Hartree-Fock-Bogoliubov equations: which solutions are filled?

LECTURER: Conventions first. In an orthonormal spin-orbital basis, ρᵢⱼ = ⟨cⱼ†cᵢ⟩ and κᵢⱼ = ⟨cⱼcᵢ⟩. With antisymmetrised integrals v̄, Γᵢⱼ = Σₖₗ v̄ᵢₖⱼₗρₗₖ, Δᵢⱼ = ½Σₖₗ v̄ᵢⱼₖₗκₖₗ and F = h + Γ. The equations are

H(U,V) = E(U,V), H = [[F − λ, Δ], [−Δ*, −(F − λ)*]].

Our model aluminium nanograin has Ω = 20 doubly degenerate levels of F with spacing d = 0.1 meV, and should hold Ω electrons. Level k has orbitals k and k̄, ξ = (k − (Ω+1)/2)d measured from λ, and Δ(k,k̄) = −Δ(k̄,k) = D = 0.3 meV; other elements of Δ vanish. Ω, d and D are assumed, and F and Δ are taken as converged.

WRONG ATTEMPT

STUDENT: On (U(k),V(k̄)), H is [[ξ, D], [D, −ξ]]. With E = √(ξ² + D²), it has solutions (u,v) at +E and (−v,u) at −E, where u² = ½(1 + ξ/E), v² = ½(1 − ξ/E) and u, v > 0. The other block has D → −D. Both solve the equation, so I fill both: ρ = u² + v² = 1, κ = uv − uv = 0. The grain holds 40 electrons, with zero number variance.

THE SYMPTOM

LECTURER: You wanted 20.

STUDENT: Then I'll adjust λ.

LECTURER: u² + v² = 1 at every λ. Look at R = [[ρ, κ], [−κ*, 1 − ρ*]]. You made it the unit matrix: its upper block says ρ = 1, its lower block ρ = 0.

THE FAULTY LINE

LECTURER: "Both solve the equation, so I fill both."

STUDENT: But the equation doesn't forbid it.

LECTURER: The constraint does.

MENDED DERIVATION

LECTURER: Vary W = tr(hρ) + ½tr(Γρ) − ½tr(Δκ*) − λ tr ρ. Since Γ and Δ are linear in ρ and κ,

δW = tr[(F − λ)δρ] − ½tr(Δδκ*) − ½tr(Δ*δκ) = ½tr(H δR).

Bogoliubov rotations preserve R² = R and give δR = η[X,R], with η small and real, X† = −X and SX*S = X, where S swaps the two blocks. Because SH*S = −H and SR*S = 1 − R, the choice X = C = [H,R] is allowed. It gives δW = ½η tr(C†C), so stationarity requires C = 0. H and R therefore share eigenvectors, which is the equation above.

STUDENT: And the pairs?

LECTURER: If (U,V) has energy E and R-eigenvalue r, then (V*,U*) has −E and 1 − r. As r is 0 or 1, R fills one member of each pair. At fixed H, moving a filling from −E to +E raises ½tr(HR) by E, so the lowest choice fills −E.

STUDENT: Doesn't that discard half the electrons?

LECTURER: No. For the grain it gives ρ = v² and κ(k,k̄) = −uv. The levels lie symmetrically about λ, so N = 2Σv² = 20. The state is a product over levels of (u − v c†(k)c†(k̄)) acting on the vacuum. Each level holds 0 or 2 electrons with probabilities u² and v², so its variance is 4v² − 4v⁴ = 4u²v². Summed over levels, that is 7.68.

The occupation ρ of an orbital is plotted here against its level energy ξ, with D held at 0.3 meV. Filling only −E takes it smoothly from near 1 below λ to near 0 above, through ½ at ξ = 0, whereas filling both solutions keeps it at 1 throughout.

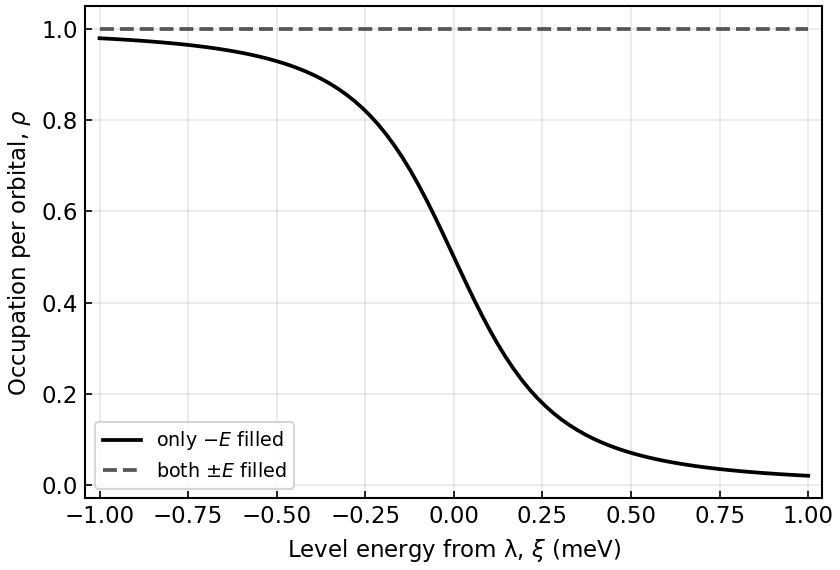

SIZE OF THE ERROR

STUDENT: So I had 20 electrons too many, an error of 100 percent, and a variance of 0 instead of 7.68.

LECTURER: And your κ = 0 would rebuild Δ as zero, erasing the 0.3 meV pairing field.